# The cycle-time limit on yield learning

When excess defect density is corrected at a rate proportional to an inspection result that is one cycle time $T$ old, no choice of the gain $k$ gives an asymptotic decay rate above $1/T$. That rate is reached at $kT = 1/e$. A larger gain overshoots the target, and a gain with $kT > \pi/2$ makes the loop unstable. The derivation solves the loop equation, expresses its late-time behaviour through the roots of one characteristic equation, and finds the dominant root for every gain.

## 1. Premises and definitions

Let $D(t)$ be the defect density of the material processed at time $t$, and let $D_b$ be a constant target, the baseline. The excess defect density is $x(t) = D(t) - D_b$. The model has three premises.

1. **Fixed delay.** Inspection reports $x$ continuously and without noise. The cycle time $T > 0$ of the feedback loop is the whole interval from processing the material to the moment at which the resulting correction acts, including queueing, inspection and review. It is constant.
2. **Proportional correction.** The defect density is driven down at a rate equal to the reported excess times a constant gain $k > 0$, which has the dimension of inverse time. The same law holds for either sign of the report, so a report below target drives the density back up.
3. **A single excursion.** The process is on target for $t < 0$. At $t = 0$ the excess jumps to $x_0 > 0$. After that, the correction is the sole cause of change.

Together these give

$$
\frac{dx}{dt} = -k\,x(t-T) \quad (t>0), \qquad x(0) = x_0, \qquad x(t) = 0 \quad (t<0). \tag{1}
$$

The results below are properties of this linear equation. Since a density cannot be negative, they describe the defect density for as long as $D_b + x \ge 0$.

We say that the loop **overshoots** if $x$ becomes negative at some time. The **asymptotic decay rate** is

$$
\lambda = -\limsup_{t\to\infty}\frac{1}{t}\ln\left|\frac{x(t)}{x_0}\right|. \tag{2}
$$

For an oscillating response, this definition measures the decay of the envelope. A factor that is polynomial in $t$ does not change $\lambda$. The loop is **stable** if $\lambda > 0$ and **unstable** if $\lambda < 0$.

With zero delay, equation (1) would give $x = x_0 e^{-kt}$ and $\lambda = k$, which increases without bound as the gain is raised. A ceiling on $\lambda$ must therefore come from the delay.

## 2. The response, cycle by cycle

Measure time in cycles and the excess in units of its initial value:

$$
u = \frac{t}{T}, \qquad y(u) = \frac{x(t)}{x_0}, \qquad a = kT.
$$

With a prime for $d/du$, equation (1) becomes

$$
y'(u) = -a\,y(u-1), \qquad y(0) = 1, \qquad y(u) = 0 \quad (u<0). \tag{3}
$$

The single parameter $a$ is the fraction of a steady reported excess that the loop removes in one cycle. It fixes the shape of the response, and $T$ fixes the time scale.

During the first cycle, $0 \le u \le 1$, the reports still describe material made before the excursion. The right side of (3) is zero, so $y = 1$. During the second cycle the reports show the full excursion, so $y' = -a$ and $y = 1 - a(u-1)$. Inserting this result into the right side of (3) and integrating once more gives, for the third cycle,

$$
y = 1 - a(u-1) + \tfrac12 a^2 (u-2)^2 \qquad (2 \le u \le 3).
$$

Each cycle determines the next by one integration, so the solution is unique. For any $u \ge 0$ it is

$$
y(u) = \sum_{n=0}^{\lfloor u\rfloor} \frac{(-a)^n (u-n)^n}{n!}, \tag{4}
$$

where $\lfloor u\rfloor$ is the integer part of $u$ and the term $n = 0$ equals 1. To verify (4), differentiate term $n \ge 1$. The result is $-a$ times term $n-1$ evaluated at $u-1$, as (3) requires. Each new term starts from zero at $u = n$, so $y$ is continuous for $u \ge 0$.

Taking absolute values in (4) and replacing $u-n$ by $u$ gives the bound $|y(u)| \le e^{au}$. This bound allows a Laplace transform, from which the late-time behaviour follows.

## 3. From the response to the characteristic roots

Define $Y(z) = \int_0^\infty y(u)\,e^{-zu}\,du$, which converges for $\operatorname{Re} z > a$. The transform of $y'$ is $zY - 1$. The transform of $y(u-1)$ is $e^{-z}Y$, because $y$ vanishes for negative arguments. Equation (3) then reads $zY - 1 = -a e^{-z} Y$, so

$$
Y(z) = \frac{1}{h(z)}, \qquad h(z) = z + a e^{-z}. \tag{5}
$$

The poles of $Y$ are the **characteristic roots**, the solutions of $h(z) = 0$. Write a root as $z = \sigma + i\theta$ with real $\sigma$ and $\theta$. Taking the modulus of $z = -ae^{-z}$ gives

$$
|z| = a e^{-\sigma}. \tag{6}
$$

All roots with $\sigma \ge c$, for any real $c$, thus lie in the disc $|z| \le a e^{-c}$. An entire function that is not identically zero has finitely many zeros in a disc. Hence finitely many roots lie to the right of any vertical line.

The Laplace inversion integral for $y$ runs along a vertical line to the right of all roots. Move it to a line $\operatorname{Re} z = c$ on which no root lies. The horizontal connecting segments contribute nothing in the limit, since $|h| \ge |\operatorname{Im} z| - ae^{-c}$ on them. The residue theorem gives

$$
y(u) = \sum_{\operatorname{Re} z_j > c} \operatorname*{Res}_{z = z_j} \frac{e^{zu}}{h(z)} + O(e^{cu}). \tag{7}
$$

To justify the remainder, split $1/h$ on the new line into $1/(z-c+1)$ and a difference. The first part inverts to $e^{(c-1)u}$. The difference falls off as $|\operatorname{Im} z|^{-2}$ and is absolutely integrable, so its contribution is bounded by a constant times $e^{cu}$.

At a root, $dh/dz = 1 - ae^{-z} = 1 + z$. A root is therefore simple unless $z = -1$, and a simple root $z_j$ contributes

$$
\frac{e^{z_j u}}{1+z_j} \tag{8}
$$

to the sum. This coefficient is never zero, so the excursion excites every mode. The root or roots with the largest real part, $\sigma_{\max}$, dominate at late times, and definition (2) gives

$$
\lambda = -\frac{\sigma_{\max}}{T}. \tag{9}
$$

The fastest loop is the one whose rightmost root lies farthest to the left.

## 4. Locating the rightmost root

### Real roots

A real root satisfies $z = -ae^{-z} < 0$. Put $z = -r$ with $r > 0$. The characteristic equation becomes

$$
a = r e^{-r}. \tag{10}
$$

The right side has the derivative $(1-r)e^{-r}$. It rises from zero to a maximum of $1/e$ at $r = 1$ and then falls back toward zero. There are three cases:

- For $a < 1/e$ there are two real roots, with $r_1 < 1 < r_2$.
- For $a = 1/e$ they merge into a double root, $r_1 = r_2 = 1$.
- For $a > 1/e$ there is no real root.

### Complex roots

Since $a$ is real, complex roots come in conjugate pairs, and we may take $\theta > 0$. The real and imaginary parts of $h(z) = 0$ are

$$
\sigma = -a e^{-\sigma}\cos\theta, \qquad \theta = a e^{-\sigma}\sin\theta. \tag{11}
$$

The second equation requires $\sin\theta > 0$, so either $0 < \theta < \pi$ or $\theta > 2\pi$. Dividing the first equation by the second gives $\sigma$, and inserting that into the second gives $a$:

$$
\sigma = -\theta\cot\theta, \qquad a = G(\theta) \equiv \frac{\theta}{\sin\theta}\,e^{-\theta\cot\theta}. \tag{12}
$$

Conversely, any $\theta > 0$ with $\sin\theta > 0$ and $G(\theta) = a$ yields a root.

### Gains up to $a = 1/e$

For a complex root, the second equation of (11) gives $ae^{-\sigma} = \theta/\sin\theta > 1$. Hence $\sigma < \ln a \le -1$. Every complex root lies to the left of $-1$, whereas the real root $-r_1$ lies at or to the right of $-1$. Therefore $\sigma_{\max} = -r_1$.

### Gains above $a = 1/e$

Consider first the interval $0 < \theta < \pi$. There $G$ tends to $1/e$ as $\theta \to 0$ and to infinity as $\theta \to \pi$. It increases strictly, because

$$
\frac{d\ln G}{d\theta} = \frac{1}{\theta} - 2\cot\theta + \frac{\theta}{\sin^2\theta} = \frac{(1-\theta\cot\theta)^2 + \theta^2}{\theta} > 0.
$$

Each $a > 1/e$ thus has one root $z_0 = \sigma_0 + i\theta_0$ with $\theta_0$ in this interval, and $\theta_0$ increases with $a$. The real part increases as well, since

$$
\frac{d}{d\theta}\left(-\theta\cot\theta\right) = \frac{2\theta - \sin 2\theta}{2\sin^2\theta} > 0.
$$

It starts from $-1$ at $\theta \to 0$, so $\sigma_0 > -1$.

Any other root $z = \sigma + i\theta$ in the upper half-plane has $\theta > 2\pi$. Suppose that it had $\sigma \ge \sigma_0$. Equation (6) would then give $|z| \le |z_0|$, which fails in both possible cases:

- If $\sigma_0 \ge 0$, then $\sigma \ge \sigma_0$ and $\theta > \theta_0$ imply $|z| > |z_0|$.
- If $-1 < \sigma_0 < 0$, then $|z_0|^2 < 1 + \pi^2 < 4\pi^2 < |z|^2$.

So $z_0$ and its conjugate are the rightmost roots, and $\sigma_{\max} = -\theta_0\cot\theta_0$.

## 5. The speed limit and the stability limit

Inserting these roots into (9) gives the decay rate for every gain:

$$
\lambda T =
\begin{cases}
r_1, & \text{with } r_1 e^{-r_1} = kT,\ 0 < r_1 \le 1, & \text{for } kT \le 1/e,\\[4pt]
\theta_0\cot\theta_0, & \text{with } G(\theta_0) = kT,\ 0 < \theta_0 < \pi, & \text{for } kT > 1/e.
\end{cases} \tag{13}
$$

On the first branch, $\lambda T$ rises from 0 to 1 as the gain increases. On the second it falls steadily from 1. The maximum is at the junction:

$$
\boxed{\;\lambda \le \frac{1}{T}, \qquad \text{with equality at } k = k_c = \frac{1}{eT}.\;} \tag{14}
$$

We call $k_c$ the critical gain. The first branch can also be written $\lambda = k e^{\lambda T}$: in a decay at rate $\lambda$, the report exceeds the present excess by the factor $e^{\lambda T}$. At the critical gain that factor is $e$, which is why the best rate is $e$ times the gain that produces it.

On the second branch, $\lambda$ passes through zero at $\theta_0 = \pi/2$, where $G(\pi/2) = \pi/2$. Because $\lambda$ decreases with gain on this branch,

$$
\boxed{\;\text{the loop is stable for } k < k_s = \frac{\pi}{2T} \text{ and unstable for } k > k_s.\;} \tag{15}
$$

The ratio $k_s/k_c = \pi e/2$ is independent of the cycle time.

### Late-time form of the response

In the following formulas, $\simeq$ means equality up to a remainder $O(e^{cu})$ with some $c < \sigma_{\max}$, as in (7). Below the critical gain, (8) gives

$$
y(u) \simeq \frac{e^{-r_1 u}}{1 - r_1}. \tag{16}
$$

At the critical gain the pole is double. With $z = -1 + \varepsilon$,

$$
h = -1 + \varepsilon + e^{-\varepsilon} = \frac{\varepsilon^2}{2} - \frac{\varepsilon^3}{6} + \dots, \qquad \frac{1}{h} = \frac{2}{\varepsilon^2} + \frac{2}{3\varepsilon} + \dots
$$

Multiplying by $e^{zu} = e^{-u}(1 + \varepsilon u + \dots)$ and collecting the coefficient of $1/\varepsilon$ gives

$$
y(u) \simeq \left(2u + \frac23\right) e^{-u}. \tag{17}
$$

The rate is $1/T$, but the linear prefactor makes the recovery take longer than a pure exponential of that rate.

Above the critical gain, adding (8) for $z_0$ and its conjugate gives

$$
y(u) \simeq \frac{2\,e^{\sigma_0 u}\cos(\theta_0 u - \varphi)}{\sqrt{(1+\sigma_0)^2 + \theta_0^2}}, \qquad \varphi = \arctan\frac{\theta_0}{1+\sigma_0}. \tag{18}
$$

This is an oscillation of period $P = 2\pi T/\theta_0$. At $k = k_s$ it neither grows nor decays, and its period is $4T$.

### Sensitivity to a gain error

Let $k = k_c(1+\delta)$, so that $\ln(1+\delta) = 1 + \ln a$. For $\delta < 0$, expanding the logarithm of (10) about $r = 1$ gives $\ln(1+\delta) = -\tfrac12(1-r_1)^2 + O\big((1-r_1)^3\big)$.

For $\delta > 0$, use $\ln(\theta/\sin\theta) = \theta^2/6 + O(\theta^4)$ and $\theta\cot\theta = 1 - \theta^2/3 + O(\theta^4)$ in (12). They give $\ln(1+\delta) = \theta_0^2/2 + O(\theta_0^4)$. Solving the two relations for small $|\delta|$,

$$
\lambda T =
\begin{cases}
1 - \sqrt{2|\delta|} + O(\delta), & \delta < 0,\\[2pt]
1 - \tfrac23\,\delta + O(\delta^2), & \delta > 0.
\end{cases} \tag{19}
$$

A slightly low gain therefore costs more decay rate than a gain that is high by the same amount.

## 6. Overshoot begins at the critical gain

For $k > k_c$, the cosine in (18) takes the values $+1$ and $-1$ in every period, and the remainder decays relative to the envelope. The excess thus changes sign infinitely often. Every gain above $k_c$ overshoots.

For $k \le k_c$, the late-time forms (16) and (17) are positive, but an early crossing of the target still has to be excluded. Put $w(u) = e^{r_1 u}y(u)$. Using (3) and $ae^{r_1} = r_1$, we obtain for $u > 1$

$$
w'(u) = r_1\left[w(u) - w(u-1)\right] = r_1\int_{u-1}^{u} w'(v)\,dv. \tag{20}
$$

In the first cycle $w = e^{r_1 u}$, so $w' > 0$. Just after $u = 1$, the slope is $r_1(e^{r_1} - 1) > 0$, and it is continuous from there on. If $w'$ had a first zero, the integral in (20) would at that point run over positive values and be positive, which is a contradiction. Hence $w$ increases from 1, and

$$
y(u) \ge e^{-r_1 u} > 0.
$$

Equation (3) then gives $y' \le 0$, so the excess falls monotonically toward the target. **The critical gain is both the gain of fastest asymptotic decay and the largest gain without overshoot.**

When the loop does overshoot, let $u_0$ be the first zero of $y$ after the excursion. By (3), $y$ keeps falling until the report of that crossing arrives, so the first minimum is at $u_0 + 1$. For $a \ge 1$ the zero lies in the second cycle, at $u_0 = 1 + 1/a$. The third-cycle polynomial then gives

$$
y_{\min} = y\!\left(2 + \frac1a\right) = \frac12 - a \qquad (a \ge 1). \tag{21}
$$

For $1/e < a < 1$, both $u_0$ and $y(u_0+1)$ are found from the sum (4).

## 7. The yield cost of the delay

For a stable loop, integrate (1) from $t = 0$ to infinity. The left side gives $-x_0$. The right side gives $-k\int_0^\infty x\,dt$, because $x$ vanishes before the excursion. Thus

$$
\int_0^\infty x\,dt = \frac{x_0}{k}. \tag{22}
$$

Among the gains without overshoot, this accumulated excess is smallest at $k_c$, where it equals $e\,x_0 T$.

To convert it to lost output, add two premises. Throughput is constant. Defects follow Poisson statistics, and a die fails if at least one defect falls in its critical area $S$, so that the yield is $e^{-SD}$. The yield relative to baseline is then $e^{-Sx}$. The good dies lost to the excursion equal the good output of the baseline process over a time

$$
L = \int_0^\infty \left(1 - e^{-Sx}\right) dt = T\int_0^\infty \left(1 - e^{-Sx_0\,y(u)}\right) du. \tag{23}
$$

Since $y(u)$ depends on $k$ and $T$ through their product, $L$ is proportional to $T$ at fixed $kT$.

For $k \le k_c$ we have $0 < x \le x_0$. The inequality $v - v^2/2 \le 1 - e^{-v} \le v$, valid for $v \ge 0$, can be applied with $v = Sx$ and $v^2 \le Sx_0\,v$. Together with (22) it gives

$$
\left(1 - \frac{Sx_0}{2}\right)\frac{Sx_0}{k} \;\le\; L \;\le\; \frac{Sx_0}{k}. \tag{24}
$$

At the critical gain the upper bound is $e\,Sx_0T$.

## 8. Illustration: in-line inspection with 2-day feedback

Take an in-line defect inspection loop with a cycle time $T$ of 2 days. For a model process, assume a baseline $D_b$ of 0.2 cm⁻², an excursion $x_0$ of 0.1 cm⁻² and a critical area $S$ of 1 cm². Results that use these three values belong to this model.

By (14), the fastest asymptotic decay rate is 0.500 per day, reached at a gain $k_c$ of 0.184 per day. By (15), the loop is unstable above a gain $k_s$ of 0.785 per day. The table gives the decay rate from (13), the period from (18), and the first minimum from (4) or (21).

| $kT$ | $k$ (per day) | $\lambda$ (per day) | Period (days) | First minimum of $x/x_0$ | Response |
|---|---|---|---|---|---|
| 0.2 | 0.100 | 0.130 | none | none | monotonic |
| $1/e$ | 0.184 | 0.500 | none | none | monotonic, fastest decay |
| 0.6 | 0.300 | 0.335 | 13.1 | −0.116 | damped oscillation |
| 1 | 0.500 | 0.159 | 9.40 | −0.500 | damped oscillation |
| $\pi/2$ | 0.785 | 0 | 8 | −1.07 | sustained oscillation |
| 2 | 1 | −0.0864 | 7.51 | −1.50 | growing oscillation |

The defect density $D_b + x$ is positive at each of these first minima. In the last row the envelope doubles every 8.02 days, and the model applies until the density reaches zero.

Compared with the critical gain $kT = 1/e$, a lower gain removes the excess more slowly, and a higher gain drives it through the target. The figure shows $x/x_0$ from the sum (4) for the first five gains of the table, against time in cycles of $T$ = 2 days. All responses stay at $x_0$ for one cycle and then fall, monotonically for $kT$ = 0.2 and $1/e$, with a damped oscillation for $kT$ = 0.6 and 1, and with an oscillation that no longer decays for $kT = \pi/2$.

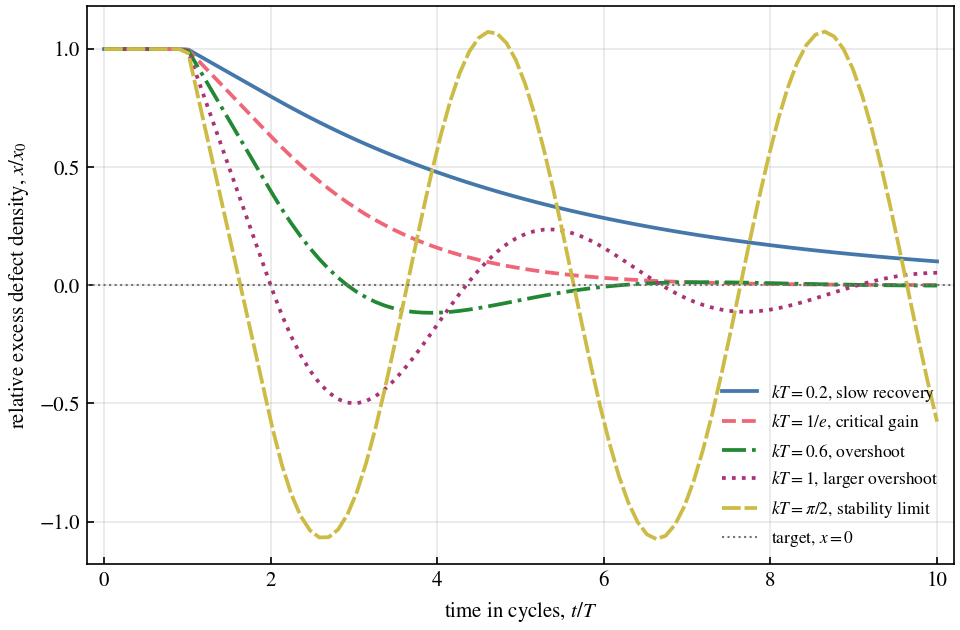

**Recovery time.** At the critical gain, the sum (4) shows that the excess falls to a fraction 0.05 of its initial value after 10.9 days. A pure exponential of rate $1/T$ would take 5.99 days. At the lower gain with $kT$ = 0.2, the same recovery takes 25.4 days. At the higher gain with $kT$ = 0.6, the excess reaches zero after 5.84 days, but passes through the target and goes on to a minimum at 7.84 days.

**Tolerance.** A gain error $\delta$ of −0.1 lowers the decay rate (13) from 0.500 to 0.304 per day. An error of +0.1 lowers it less, to 0.468 per day, and introduces overshoot. If the gain stays at 0.184 per day while the cycle time is longer than 2 days, the loop overshoots, and it is unstable for cycle times above 8.54 days.

**Cost.** At the critical gain, (24) places the loss from this excursion between 0.516 and 0.544 days of baseline good output. Halving the cycle time and doubling the gain keeps the loop critical. By (14) and (23), that change raises the decay rate to 1 per day and halves the loss.